## From cone to parameters

A powder of ZnO grains fills the half-space $z>0$. Light of vacuum wavelength 633 nm arrives at normal incidence, and $\theta$ is the angle outside the powder, measured from exact backscattering. The ratio $E$ of the averaged intensity to its incoherent background is listed below. The readings were made for this exercise and rounded. Single scattering has been removed from both intensities.

| Reading | $\theta$ (rad) | $E$ |
|---|---|---|
| 1 | 0.005 | 1.917 |
| 2 | 0.02 | 1.548 |
| 3 | 0.01 | 1.775 |

Each $E$ has an independent standard error $\sigma=$ 0.002. The background, shared by all readings, has a relative standard error $\beta=$ 0.001. The task is to find the transport mean free path $\ell$ and the absorption length $L_a$ from readings 1 and 2. Reading 3 is kept for a test.

**Premises.** The model uses scalar waves, isotropic scatterers, $k\ell\gg1$ with $k=2\pi/\lambda$, and diffusion without internal reflection at the surface. Phases are kept to first order in $\theta$. The absorption mean free path $\ell_a$ is much longer than $\ell$, so absorption is kept in the diffusion equation and dropped from the entrance and exit factors.

## Step 1: pair each path with its reverse

A path with first scatterer at $\mathbf r_1$ and last at $\mathbf r_2$ has a reversed partner. By reciprocity both have the same internal amplitude, with or without absorption. Their phase difference is $(\mathbf k_i+\mathbf k_f)\cdot(\mathbf r_1-\mathbf r_2)$, which becomes $\mathbf q\cdot\boldsymbol\rho$ with $q=k\theta$ and $\boldsymbol\rho$ the separation along the surface.

**Predict:** does absorption lower the peak value of $E$?

It does not. At $\theta=0$ the phase difference vanishes for every pair, so the crossed contribution $\alpha_c$ equals the ladder contribution $\alpha_d$. Hence $E(0)=2$, and absorption must show itself in the shape.

## Step 2: compute the shape

Let $c$ be the transport speed and $D=c\ell/3$. The energy-density propagator obeys
$$\left(-D\nabla^2+\frac{c}{\ell_a}\right)Q=\delta(\mathbf r-\mathbf r'),\qquad Q=0\ \text{at}\ z=-z_0,\quad z_0=\tfrac23\ell .$$
A Fourier transform along the surface and one image source give
$$\tilde Q=\frac{e^{-\kappa|z-z'|}-e^{-\kappa(z+z'+2z_0)}}{2D\kappa},\qquad \kappa^2=q^2+\frac1{L_a^2},\qquad L_a^2=\frac{\ell\,\ell_a}{3}.$$
For unit incident flux, the first scattering supplies the source $e^{-z/\ell}/\ell$. The last scattering sends out $c/(4\pi\ell)$ times the energy density per steradian, attenuated by $e^{-z'/\ell}$. Therefore
$$\alpha_c=\frac{c}{4\pi\ell^2}\int_0^\infty\!\!dz\int_0^\infty\!\!dz'\,e^{-(z+z')/\ell}\,\tilde Q .$$
The two exponentials in $\tilde Q$ contribute $\ell^2/(1+\kappa\ell)$ and $-\ell^2e^{-2\kappa z_0}/(1+\kappa\ell)^2$ to the integral, apart from the factor $1/(2D\kappa)$. With $y=\kappa\ell$,
$$\alpha_c=\frac{3}{8\pi}\,g(y),\qquad g(y)=\frac{1}{(1+y)^2}\left[1+\frac{1-e^{-4y/3}}{y}\right].$$

The background is the same expression at $q=0$. Define $x=k\ell\theta$ and $a=\ell/L_a$. Then
$$E=1+C,\qquad C=\frac{g(y)}{g(a)},\qquad y=\sqrt{x^2+a^2}.$$

**Predict:** what happens to the tip when $a$ goes from zero to a positive value?

For $a=0$, expansion gives $C=1-\frac{50}{21}k\ell|\theta|+\dots$, a triangular cusp. Its full width at $C=\frac12$ is 0.668$/(k\ell)$. For $a>0$, $y=a+x^2/(2a)+\dots$, so
$$C=1+\frac{g'(a)}{2a\,g(a)}x^2+\dots$$
The tip is now a parabola.

## Step 3: invert two readings

One reading gives one equation for two unknowns, so readings 1 and 2 are used together. Differentiation gives the sensitivities
$$M=\frac{\partial C}{\partial\ln\ell}=\frac{x^2g'(y)}{y\,g(a)},\qquad N=\frac{\partial C}{\partial a}=\frac{1}{g(a)}\left[\frac{a\,g'(y)}{y}-C\,g'(a)\right].$$
Here $M$ is taken at fixed $a$ and $N$ at fixed $\ell$. Small changes $\delta E_1,\delta E_2$ then require
$$\delta\ln\ell=\frac{N_2\,\delta E_1-N_1\,\delta E_2}{\Delta},\qquad \delta a=\frac{M_1\,\delta E_2-M_2\,\delta E_1}{\Delta},\qquad \Delta=M_1N_2-M_2N_1 .$$

**Predict:** how can these formulas also find the solution?

Replace $\delta E_i$ by the misfit $E_i-1-C_i$, then update $\ell\to\ell(1+\delta\ln\ell)$ and $a\to a+\delta a$. This is Newton's method. From the assumed trial values $\ell=$ 1.5 μm and $a=$ 0.05, six updates reproduce both readings and give

- $\ell=$ 2.04 μm
- $a=$ 0.105
- $L_a=\ell/a=$ 19.3 μm

The fit has $k\ell=$ 20.2 and $\ell/\ell_a=a^2/3=$ 0.0037.

## Step 4: carry the errors through

At the solution the sensitivities are:

| Reading | $M$ | $N$ |
|---|---|---|
| 1 | −0.135 | 0.601 |
| 2 | −0.368 | 0.952 |

Write the change of any inferred quantity as $c_1\delta E_1+c_2\delta E_2$. Independent errors contribute $\sigma^2(c_1^2+c_2^2)$ to its variance. A background too large by a relative amount $b$ shifts the readings together, $\delta E_i=-bE_i$ to first order. Taking the two kinds of error as independent,
$$s^2=\sigma^2(c_1^2+c_2^2)+\beta^2(c_1E_1+c_2E_2)^2 .$$

The coefficients are

- for $\ln\ell$: $u_1=N_2/\Delta$ and $u_2=-N_1/\Delta$
- for $a$: $v_1=-M_2/\Delta$ and $v_2=M_1/\Delta$
- for $\ln L_a$: $w_i=u_i-v_i/a$, because $L_a=\ell/a$

**Predict:** would adding the relative errors of $\ell$ and $a$ in quadrature give the right error of $L_a$?

It would give 9.8 percent, whereas the coefficients $w_i$ give 7.0 percent. The errors of $\ell$ and $a$ come from the same readings and are positively correlated, so they partly cancel in the quotient. The inferred parameters of the model are

$\ell=$ 2.04 ± 0.053 μm and $L_a=$ 19.3 ± 1.3 μm.

## Step 5: test the reading left out

**Predict:** what should $E$ be at $\theta=$ 0.01 rad?

The fitted parameters give 1.776, against the reading 1.775. The misfit is $r=E_3-1-C_3=$ −0.0014.

Its error must include the errors of the fit. With $t_i=M_3u_i+N_3v_i$, the prediction changes by $t_1\delta E_1+t_2\delta E_2$, so
$$s_r^2=\sigma^2(1+t_1^2+t_2^2)+\beta^2(E_3-t_1E_1-t_2E_2)^2 .$$
This gives $s_r=$ 0.0031. Since $|r|<s_r$, the third reading agrees with the two-parameter model within one standard error.

Where does absorption show itself in the cone, if not in its peak value? The plot shows $E$ against $\theta$ on one side of exact backscattering, at $\lambda=$ 633 nm and $\ell=$ 2.04 μm, once with the fitted $L_a=$ 19.3 μm and once without absorption, together with the three readings. Both curves start at $E=2$, but the one without absorption falls steeply at once, while the fitted one leaves the peak horizontally, stays above the other and passes close to the reading left out.

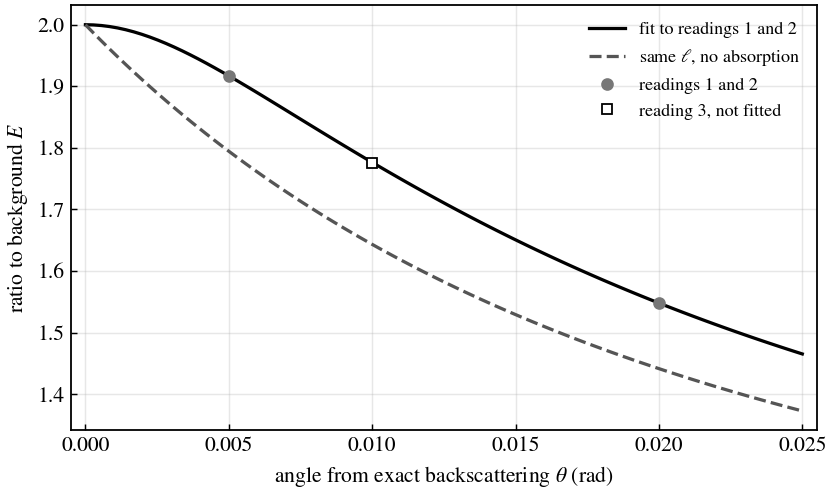

